# Density evolution of hard-read LDPC decoding

## Statement

**Code.** A regular $(v,c)$ low-density parity-check (LDPC) code has $n$ bits and $nv/c$ parity checks. Each bit has $v$ sockets for edges and each check has $c$. The graph is a uniformly random pairing of the bit sockets with the check sockets. Take $c>v\ge 3$, so that the design rate $1-v/c$ is positive, and write $k=c-1$. Bit values are signs $\pm1$, and a check is satisfied when the product of its bits is $+1$.

**Read.** A hard read returns one sign per cell. Each sign is wrong with probability $p$, the raw error, independently of the other cells and of the stored value. Take $0<p<1/2$.

**Decoder (Gallager A).** In round 0 each bit sends its read value along all its edges. In each later round a check sends to each of its bits the product of the latest messages from its other $k$ bits. A bit then sends to each of its checks its read value, unless the messages from all its other $v-1$ checks oppose that value, in which case it sends the opposite sign.

Under these premises four results hold.

**1. Recursion.** Average over graphs and read errors, and let $n\to\infty$ at a fixed round $\ell$. The probability that a bit-to-check message is wrong tends to $x_\ell$, where $x_0=p$, $x_{\ell+1}=f(x_\ell;p)$ and

$$f(x;p)=p-p\left(\frac{1+y}{2}\right)^{v-1}+(1-p)\left(\frac{1-y}{2}\right)^{v-1},\qquad y=(1-2x)^{c-1}. \tag{1}$$

**2. Threshold.** The sequence $x_\ell$ tends to zero if and only if $f(x;p)<x$ for all $x$ in $(0,p]$. The threshold $p_*$ is the supremum of the raw errors with this property, and every $p<p_*$ has it.

**3. Bounds.**

$$\frac{1}{k(k+v-1)}\le p_*\le\frac{1}{k(v-1)}. \tag{2}$$

**4. Three checks per bit.** For $v=3$ the polynomial

$$B(r)=r^{2k}-2r^{k-1}+1 \tag{3}$$

has one root $r_b$ in $(0,1)$. If

$$\lambda=k\,r_b^{\,k-1}\left(1-r_b^{\,k+1}\right)>1, \tag{4}$$

then $p_*=(1-r_b)/2$. This gives a threshold of 0.1069 for the $(3,4)$ code and of 0.001189 for the $(3,30)$ code.

## The smallest model: seven bits

The stored values of the $k$ inputs of a check message multiply to the stored value of the receiving bit. A check message is therefore wrong when an odd number of its inputs are wrong. The bit rule treats the two signs alike, so whether any message is wrong is fixed by the error pattern, whatever the stored word.

The smallest degrees allowed by $c>v\ge3$ are $v=3$, $c=4$. One message of round 1 then depends on a root bit and on two checks, each joined to three further bits, the leaves. With all leaves distinct this is a tree of seven bits.

If the two check messages agree, the root sends their common value; if they differ, it sends its read value. The outgoing message is thus the majority of three signs. It is wrong when both check messages are wrong, or when the root is misread and one of the two check messages is wrong.

### Counting the error patterns

Let a factor $z$ mark each misread bit. The patterns of three leaves with an odd and with an even number of errors are counted by

$$O=3z+z^3,\qquad E=1+3z^2.$$

Two wrong checks with either state of the root contribute $(1+z)O^2$. A misread root with one wrong check contributes $2zOE$. The failing patterns are counted by the sum,

$$\sum_w A_wz^w=15z^2+9z^3+26z^4+6z^5+7z^6+z^7, \tag{5}$$

where $A_w$ is the number of failing patterns with $w$ errors. No single error makes the message wrong, and 15 of the 21 double errors do.

A pattern with $w$ errors has probability $p^w(1-p)^{7-w}$. Summing and substituting $r=1-2p$ gives

$$x_1=\sum_w A_w\,p^w(1-p)^{7-w}=\frac12-\frac r4-\frac{r^3}{2}+\frac{r^7}{4}. \tag{6}$$

Subtracting $p=(1-r)/2$ leaves a product:

$$x_1-p=-\frac r4\,(1-r^2)(r^4+r^2-1). \tag{7}$$

The round lowers the error when $r^4+r^2>1$, that is, when $r^2$ exceeds $\rho=(\sqrt5-1)/2$. The break-even raw error is

$$p_b=\frac12\left(1-\sqrt{\frac{\sqrt5-1}{2}}\right), \tag{8}$$

which equals 0.1069.

### Later rounds

In a later round the root still holds its read value, with error $p$, while the leaves deliver messages with some error $x$. If these are independent, each check message is wrong with probability

$$q=3x(1-x)^2+x^3=\frac{1-(1-2x)^3}{2},$$

and the majority is wrong with probability

$$x'=q^2+2pq(1-q). \tag{9}$$

With $q=(1-y)/2$ this is Eq. (1) for $v=3$, $c=4$. The table sets the pattern count beside the recursion and continues the latter for two more rounds.

| $p$ | $x_1$ from the count (6) | $x_1$ from (1) | $x_2$ | $x_3$ |
|---|---|---|---|---|
| 0.05 | 0.03007 | 0.03007 | 0.01498 | 0.006071 |
| 0.10 | 0.09643 | 0.09643 | 0.09238 | 0.08781 |
| 0.12 | 0.1271 | 0.1271 | 0.1353 | 0.1446 |

The first two rows lie below $p_b$ and fall; the third lies above it and rises.

### The role of the tree

Let the two checks share one leaf, so that six bits remain and the graph has a cycle of four edges. Give each read value and message the sign $+1$ if correct and $-1$ if wrong. The majority of the root sign $\tau$ and the check signs $m_1,m_2$ is

$$\tfrac12\left(\tau+m_1+m_2-\tau m_1m_2\right).$$

Each read sign has mean $r$. The shared leaf cancels from $m_1m_2$, so the last product has mean $r^5$ in place of $r^7$. Hence $1-2x_1=(r+2r^3-r^5)/2$ and

$$x_1-p=\frac r4\,(1-r^2)^2>0.$$

On this graph the round raises the error for every $p$ in $(0,1/2)$. Equation (1) thus needs the independence that the tree provides.

## Proof of the general statement

### Recursion

Trace a message of round $\ell$ back through the checks and bits on which it depends. If no node is met twice, this neighbourhood is a tree with

$$N_\ell=\sum_{j=0}^{\ell}\left[(v-1)k\right]^j \tag{10}$$

bits. Let $T$ be the total number of its nodes, including the receiving check; $T$ does not depend on $n$.

Reveal the edges of the neighbourhood one at a time. Fewer than $T$ are needed. Each ends on a socket drawn uniformly from at least $nv-T$ free ones, of which at most $cT$ belong to nodes already met. For $nv>T$ the probability of meeting a node twice is therefore at most $cT^2/(nv-T)$. This tends to zero as $n\to\infty$, so the limiting message error is that of the tree.

On the tree, the messages entering a node depend on disjoint sets of read values and are independent. A sign that is wrong with probability $x$ has mean $1-2x$, and a product of $k$ such signs has mean $y=(1-2x)^k$. A check message is therefore wrong with probability $q=(1-y)/2$.

A misread bit sends a wrong message unless all $v-1$ incoming messages are correct. A correctly read bit sends a wrong message when all $v-1$ are wrong. Adding the two cases,

$$f=p\left[1-(1-q)^{v-1}\right]+(1-p)\,q^{v-1}, \tag{11}$$

which is Eq. (1). Induction on $\ell$ proves result 1.

### Threshold

On $0\le x\le1/2$, $q$ increases with $x$, and both terms of Eq. (11) increase with $q$. In addition,

$$\frac{\partial f}{\partial p}=1-(1-q)^{v-1}-q^{v-1}>0$$

for $v\ge3$ and $x>0$. So $f$ increases in both arguments. Since $f(0;p)=0$ and $f(1/2;1/2)=1/2$, it maps $[0,1/2]$ into itself.

If $f(x;p)<x$ throughout $(0,p]$, the sequence decreases. By continuity its limit is a fixed point, which must be zero. If instead $f(a;p)\ge a$ for some $a$ in $(0,p]$, then $x_\ell\ge a$ implies $x_{\ell+1}\ge f(a;p)\ge a$, and the sequence stays at or above $a$. Lowering $p$ lowers $f$ and shortens the interval, so the property passes to all smaller raw errors. This proves result 2.

### Bounds

Bernoulli's inequality gives $q\le kx$ and $1-(1-q)^{v-1}\le(v-1)q$. Also $q^{v-1}\le q^2$. For $x\le p$ it follows that

$$f\le(v-1)kpx+k^2x^2\le k(k+v-1)\,p\,x.$$

The criterion is met when $k(k+v-1)p<1$, which is the lower bound.

The slope of $f$ at the origin is

$$\left.\frac{\partial f}{\partial x}\right|_{x=0}=(v-1)kp. \tag{12}$$

If it exceeds 1, then $f>x$ for small $x$ and the criterion fails. This is the upper bound. Below threshold, Eq. (12) is also the limit of the ratio $x_{\ell+1}/x_\ell$.

### Three checks per bit

For $v=3$, Eq. (11) takes the form (9). With $s=1-2x$ and $r=1-2p$, define

$$g(s)=2\left[x-f(x;p)\right]=-\frac r2\,s^{2k}+s^k-s+\frac r2. \tag{13}$$

At the starting point $s=r$ this is $g(r)=-rB(r)/2$, so that $x_1-p=rB(r)/4$.

The coefficients of $B$ change sign twice, and by Descartes' rule of signs $B$ has at most two positive roots. One is $r=1$, where $B'(1)=2$, so $B$ is negative just below 1. Since $B(0)=1$, the other root $r_b$ lies in $(0,1)$. Write $p_b=(1-r_b)/2$.

Now fix $r=r_b$ in Eq. (13). Its coefficients change sign three times, so $g$ has at most three positive roots. Two of them are $s=r_b$ and $s=1$. Differentiation gives $g'(r_b)=\lambda-1$, which is positive by condition (4). Then $g$ is negative just below $r_b$, while $g(0)>0$, and the third root lies in $(0,r_b)$. No root is left for the interval $(r_b,1)$, so $g>0$ there. In the original variables,

$$f(x;p_b)<x\quad\text{for }0<x<p_b,\qquad f(p_b;p_b)=p_b.$$

For $p<p_b$, monotonicity gives $f(x;p)<f(x;p_b)\le x$ on $(0,p]$, and the error tends to zero. For $p\ge p_b$ it gives $f(p_b;p)\ge p_b$, and the error stays at or above $p_b$. Hence $p_*=p_b$, which proves result 4. At $p=p_*$ itself the sequence is constant, so the supremum is not attained.

## The model compared with the general result

For $k=3$, Eq. (3) factors as $B=(r^2-1)(r^4+r^2-1)$, which reproduces Eq. (7). Using $\rho^2+\rho=1$,

$$\lambda=3\rho(1-\rho^2)=3\rho^2=\tfrac32\left(3-\sqrt5\right)>1.$$

The break-even point (8), found by counting patterns on seven bits, is therefore the threshold of the $(3,4)$ ensemble.

For $v=3$ and general $k$, the one-round tree has $2k+1$ bits. A double error makes its message wrong when it hits one leaf of each check ($k^2$ ways) or the root and one leaf ($2k$ ways). The lower bound in Eq. (2) is the reciprocal of this count, $k(k+2)$.

| Quantity | $(3,4)$ | $(3,30)$ |
|---|---|---|
| Design rate | 0.25 | 0.90 |
| Bits in the one-round tree | 7 | 59 |
| Failing double errors | 15 | 899 |
| Lower bound in (2) | 0.0667 | 0.00111 |
| Threshold $p_*$ | 0.1069 | 0.001189 |
| Upper bound in (2) | 0.167 | 0.0172 |
| $\lambda$ | 1.15 | 1.87 |

Condition (4) holds for both codes.

With $r=e^{-2u}$, the equation $B=0$ becomes

$$\tanh^2(ku)=\tanh u.$$

Keeping the lowest order on each side gives $u\approx1/k^2$, and $p\approx u$ to the same order. For $k=29$ the estimate $1/k^2$ is 0.001189, within one part in a thousand of the threshold in the table.

## The (3,30) code on single-level-mode blocks

In single-level mode a cell stores one bit in one of two threshold-voltage states. As a model, take the threshold voltages of different cells to be independent and Gaussian, with a common width $\sigma$ and state means separated by $\Delta V$. Place the read reference midway between the means. Both stored values are then misread with the same probability,

$$p=\frac12\,\mathrm{erfc}\!\left(\frac{\Delta V}{2\sqrt2\,\sigma}\right), \tag{14}$$

and the premise on the read is met.

Take an assumed width of 0.30 V and three assumed separations. Equations (14) and (1) give the following message errors for the model.

| Round $\ell$ | $\Delta V=$ 2.0 V | $\Delta V=$ 1.9 V | $\Delta V=$ 1.8 V |
|---|---|---|---|
| 0 (raw error) | 4.29 × 10⁻⁴ | 7.71 × 10⁻⁴ | 0.00135 |
| 1 | 1.62 × 10⁻⁴ | 5.12 × 10⁻⁴ | 0.00152 |
| 2 | 2.57 × 10⁻⁵ | 2.36 × 10⁻⁴ | 0.00189 |
| 3 | 1.20 × 10⁻⁶ | 5.68 × 10⁻⁵ | 0.00285 |
| 4 | 3.10 × 10⁻⁸ | 5.24 × 10⁻⁶ | 0.00601 |
| 5 | 7.71 × 10⁻¹⁰ | 2.57 × 10⁻⁷ | 0.0222 |

These entries are limits for $n\to\infty$. By Eq. (10), the tree for three rounds already contains 1.99 × 10⁵ bits and cannot fit in a shorter codeword.

The first two separations put the raw error below threshold. For the first, the ratio $x_5/x_4$ is 0.02491, against the limit 0.02489 from Eq. (12). The third puts the raw error above threshold. Its slope at the origin, 0.0783, is less than 1, so zero is still a stable fixed point, but the sequence starts too high to reach it.

Setting $p=p_*$ in Eq. (14) gives $\Delta V/\sigma=$ 6.08. For the assumed width, the message error of the model tends to zero if and only if the separation exceeds 1.82 V. A block that starts at 2.0 V can therefore lose any amount of separation below 177 mV and remain under threshold, provided the width stays fixed and the reference stays midway between the means.

The message error $x_\ell$ of the $(3,30)$ code is plotted against the separation for rounds 0 to 5, from Eqs. (14) and (1) with the assumed width $\sigma=$ 0.30 V. All curves cross at $\Delta V=$ 1.82 V, where the raw error equals $p_*=$ 0.001189 and the sequence is constant. At larger separations each round lowers the error, while at smaller ones the rounds drive it above the raw error.

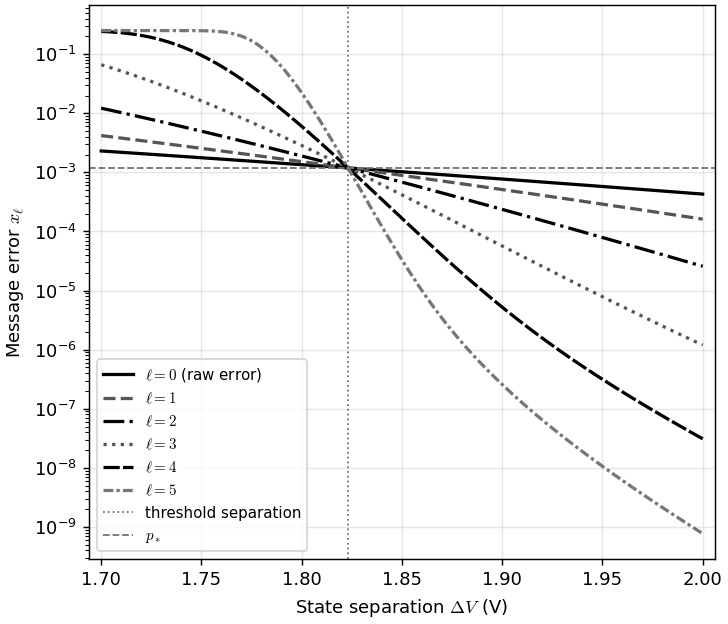

